\section*{Interface anisotropy from orbital occupations: Fe/MgO with a shifted $z^2$ level}

In the model below, the second-order spin--orbit anisotropy energy of a magnetic interface is a sum over pairs of one occupied and one empty $d$ orbital. Each pair is weighted by the inverse of its level gap. This page derives the sum and applies it to a model of an overoxidised Fe/MgO interface.

\subsection*{Premises and conventions}

\begin{itemize}
\item The $z$ axis is the interface normal. The unit vector $\mathbf n$ is the magnetisation axis, and $K=E(\mathbf n\parallel x)-E(\mathbf n\parallel z)$. Positive $K$ favours perpendicular magnetisation. $K$ denotes the spin--orbit part of the anisotropy, per Fe atom.
\item Electrons are independent. Each site has five real $d$ orbitals with energies $E_i$, equal for both spins before exchange is added and independent of $\mathbf n$.
\item Exchange adds $-(\Delta/2)\,\boldsymbol\sigma\cdot\mathbf n$. The majority-spin shell is full, and the minority-spin shell is filled in order of energy, with a gap between occupied and empty levels.
\item Spin--orbit coupling is $V=\zeta\,\mathbf L\cdot\mathbf S$, with $\mathbf L$ and $\mathbf S=\boldsymbol\sigma/2$ in units of $\hbar$, so $\zeta$ is an energy. It is treated to second order.
\item The limit $\Delta\to\infty$ is taken at fixed $\zeta$ and $E_i$.
\end{itemize}

\subsection*{Step 1: the second-order energy}

In a real orbital basis $\mathbf L$ is Hermitian and purely imaginary, so its diagonal elements vanish. There is therefore no first-order energy. The second-order shifts of the occupied states $a$ add up to
\begin{equation}
E^{(2)}=\sum_{a}\sum_{b\neq a}\frac{|\langle a|V|b\rangle|^2}{\varepsilon_a-\varepsilon_b},
\end{equation}
where $a$ and $b$ include spin and $\varepsilon$ includes exchange. If $a$ and $b$ are both occupied, the pair appears twice with opposite denominators and cancels. What remains is
\begin{equation}
E^{(2)}=-\sum_{a\,\mathrm{occ}}\ \sum_{b\,\mathrm{empty}}\frac{|\langle a|V|b\rangle|^2}{\varepsilon_b-\varepsilon_a}.
\label{eq:second}
\end{equation}

This also holds when occupied levels are degenerate. The sum of the occupied energies is $\mathrm{Tr}(PH)$, with $P$ the projector on the occupied states. It is a smooth function of the matrix elements of $H$ while the gap to the empty states stays open. One can split the degenerate levels slightly, use Eq.~\eqref{eq:second}, and let the splitting go to zero.

\subsection*{Step 2: the spin factor}

Let $\chi$ be a spin state with $\boldsymbol\sigma\cdot\mathbf n\,\chi=s\chi$ and $s=\pm1$. For a direction $\mathbf e$ perpendicular to $\mathbf n$, the operator $\boldsymbol\sigma\cdot\mathbf e$ anticommutes with $\boldsymbol\sigma\cdot\mathbf n$, so its expectation value in $\chi$ is zero. Hence $\langle\chi|\boldsymbol\sigma|\chi\rangle=s\,\mathbf n$, and between orbitals of the same spin
\begin{equation}
\langle o\,\chi|V|u\,\chi\rangle=\frac{s\,\zeta}{2}\,\langle o|\mathbf L\cdot\mathbf n|u\rangle .
\end{equation}

Because the majority shell is full, a spin-flip excitation takes a majority electron into an empty minority state. Its denominator is $\Delta+E_u-E_o$. The numerators are finite and do not grow with $\Delta$, so the spin-flip sum vanishes as $1/\Delta$. The same-spin terms within the minority shell survive:
\begin{equation}
E^{(2)}(\mathbf n)=-\frac{\zeta^2}{4}\sum_{o,u}\frac{|\langle o|\mathbf L\cdot\mathbf n|u\rangle|^2}{E_u-E_o}.
\label{eq:En}
\end{equation}
Here $o$ runs over occupied and $u$ over empty minority orbitals. Subtracting the value for $\mathbf n\parallel z$ from that for $\mathbf n\parallel x$ gives the result:
\begin{equation}
\boxed{K=\frac{\zeta^2}{4}\sum_{o,u}\frac{|\langle o|L_z|u\rangle|^2-|\langle o|L_x|u\rangle|^2}{E_u-E_o}}
\label{eq:K}
\end{equation}
A pair coupled by $L_z$ lowers the energy of perpendicular magnetisation. A pair coupled by $L_x$ lowers the energy of magnetisation along $x$.

\subsection*{Step 3: what $K$ means at other angles}

Equation~\eqref{eq:En} is a quadratic form, $E^{(2)}=-\sum_{ij}n_iT_{ij}n_j$, with $T$ real and symmetric. Let the site have a fourfold axis along $z$. The quarter turn $x\to y$, $y\to-x$ then leaves $T$ unchanged, which requires $T_{xx}=T_{yy}$ and $T_{xy}=T_{xz}=T_{yz}=0$. With $\theta$ the angle between $\mathbf n$ and $z$,
\begin{equation}
E^{(2)}(\theta)=E^{(2)}(0)+K\sin^2\theta,\qquad K=T_{zz}-T_{xx}.
\end{equation}

\subsection*{Step 4: the orbital matrix elements}

The angular parts of the five orbitals can be written as
\begin{equation}
xz,\quad yz,\quad xy,\quad d_1=\tfrac12(x^2-y^2),\quad d_0=\tfrac{1}{2\sqrt3}(2z^2-x^2-y^2).
\end{equation}
They are mutually orthogonal, and the square of each integrates to $4\pi/15$ over the unit sphere. Matrix elements between normalised orbitals can therefore be read off as expansion coefficients. Acting with $L_z=-i(x\partial_y-y\partial_x)$ and $L_x=-i(y\partial_z-z\partial_y)$ gives
\begin{align}
L_z\,xz&=i\,yz, & L_z\,xy&=-2i\,d_1, & L_z\,d_0&=0,\\
L_x\,xz&=-i\,xy, & L_x\,yz&=i\,(d_1+\sqrt3\,d_0). &&
\end{align}
Under $z\to-z$, $L_z$ is even and $L_x$ is odd, so elements between two different orbitals whose images are not listed vanish. The remaining nonzero elements follow from Hermiticity. The squared elements are:

\begin{center}
\begin{tabular}{lcc}
pair & $|\langle L_z\rangle|^2$ & $|\langle L_x\rangle|^2$\\ \hline
$xz$, $yz$ & 1 & 0\\
$xy$, $x^2-y^2$ & 4 & 0\\
$xz$, $xy$ & 0 & 1\\
$yz$, $x^2-y^2$ & 0 & 1\\
$yz$, $z^2$ & 0 & 3
\end{tabular}
\end{center}

All other pairs give zero. The $z^2$ orbital enters through its coupling to $yz$ by $L_x$. When one of these two orbitals is occupied and the other empty, the pair contributes negatively to $K$.

\subsection*{Step 5: the interface model and the gate}

Take a fourfold Fe site whose minority shell holds three electrons, in $xz$, $yz$ and $xy$. The orbitals $x^2-y^2$ and $z^2$ are empty. Let $E_\pi$ be the common energy of $xz$ and $yz$, $E_1$ that of $x^2-y^2$, and $E_0$ that of $z^2$.

Three occupied--empty pairs have nonzero elements: $xy$ with $x^2-y^2$, $yz$ with $z^2$, and $yz$ with $x^2-y^2$. The pairs $xz$--$yz$ and $xz$--$xy$ drop out because both members are occupied.

A gate can act in two ways. It can change the gap $g=E_0-E_\pi$, and it can place a fourth minority electron in $z^2$ on a fraction $q$ of the sites. The sites are taken as independent, with level energies unaffected by the added electron, $E_0<E_1$ on the filled sites, and $q$ the same for both magnetisation directions.

On a filled site the $yz$--$z^2$ term disappears, since both orbitals are occupied. No new term replaces it, because $\mathbf L$ has no element between $z^2$ and $x^2-y^2$. The average over sites is
\begin{equation}
K=\frac{\zeta^2}{4}\left[\frac{4}{E_1-E_{xy}}-\frac{3(1-q)}{g}-\frac{1}{E_1-E_\pi}\right].
\label{eq:model}
\end{equation}
The two gate responses are
\begin{equation}
\frac{\partial K}{\partial g}=\frac{3\zeta^2(1-q)}{4g^2},\qquad
\frac{\partial K}{\partial q}=\frac{3\zeta^2}{4g}.
\end{equation}
Both are positive for $q<1$. Raising the empty $z^2$ level weakens its in-plane contribution, and filling it removes that contribution. At $q=0$, $K$ changes sign at
\begin{equation}
g_0=\frac{3}{4/(E_1-E_{xy})-1/(E_1-E_\pi)},
\end{equation}
provided the denominator is positive and $g_0>E_{xy}-E_\pi$, so that $z^2$ lies above the occupied levels.

\subsection*{Numerical illustration}

All parameters below are assumed, so the results belong to the model. Energies are measured from $E_\pi=0$. Overoxidation is represented by a downward shift of the $z^2$ level, with the other levels held fixed.

\begin{center}
\begin{tabular}{ll}
assumed parameter & value\\ \hline
spin--orbit energy $\zeta$ & 50 meV\\
$E_{xy}$ & 0.2 eV\\
$E_1$ & 1.2 eV\\
$E_0$, reference interface & 1.5 eV\\
$E_0$, overoxidised interface & 0.9 eV\\
gate-induced rise of $E_0$ & 20 meV\\
gate-induced filling $q$ & 0.02\\
side of the square cell per Fe atom & 0.29 nm
\end{tabular}
\end{center}

Equation~\eqref{eq:model} with $q=0$ gives $K=0.729$ meV per atom for the reference interface and $K=-0.104$ meV per atom for the overoxidised one. The shift of $z^2$ turns the preferred direction from perpendicular to in-plane. The sign change lies at $g_0=0.947$ eV, between the two $z^2$ positions. Divided by the cell area, the overoxidised value is $-0.198$ mJ/m$^2$.

Step 5 gives $K$ as a function of the $z^2$ level, plotted here for $q=0$ with $\zeta=50$ meV, $E_{xy}=0.2$ eV and $E_1=1.2$ eV held fixed, and energies measured from $E_\pi=0$. The curve rises throughout and flattens as $E_0$ moves up, because the in-plane term falls off as $1/g$. The overoxidised interface lies just below the sign change at $g_0$, and the reference interface lies well above it.

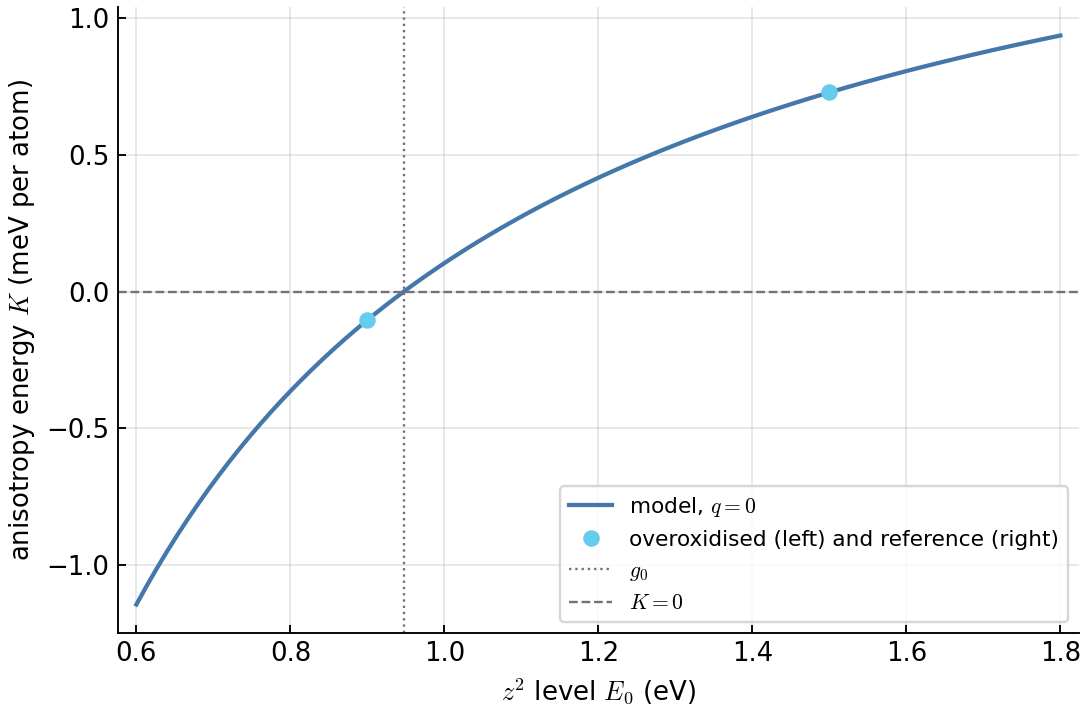

As a check on the second-order step, the minority-spin Hamiltonian of the overoxidised site can be diagonalised at the full $\zeta$ for both directions. The difference of the summed occupied energies is $-0.103$ meV per atom.

Now apply the gate to the overoxidised interface. The level rise alone adds 0.0453 meV per atom to $K$, and the filling alone adds 0.0417 meV. Acting together in Eq.~\eqref{eq:model}, they give $K=-0.0181$ meV per atom. The gate weakens the in-plane preference without reversing it.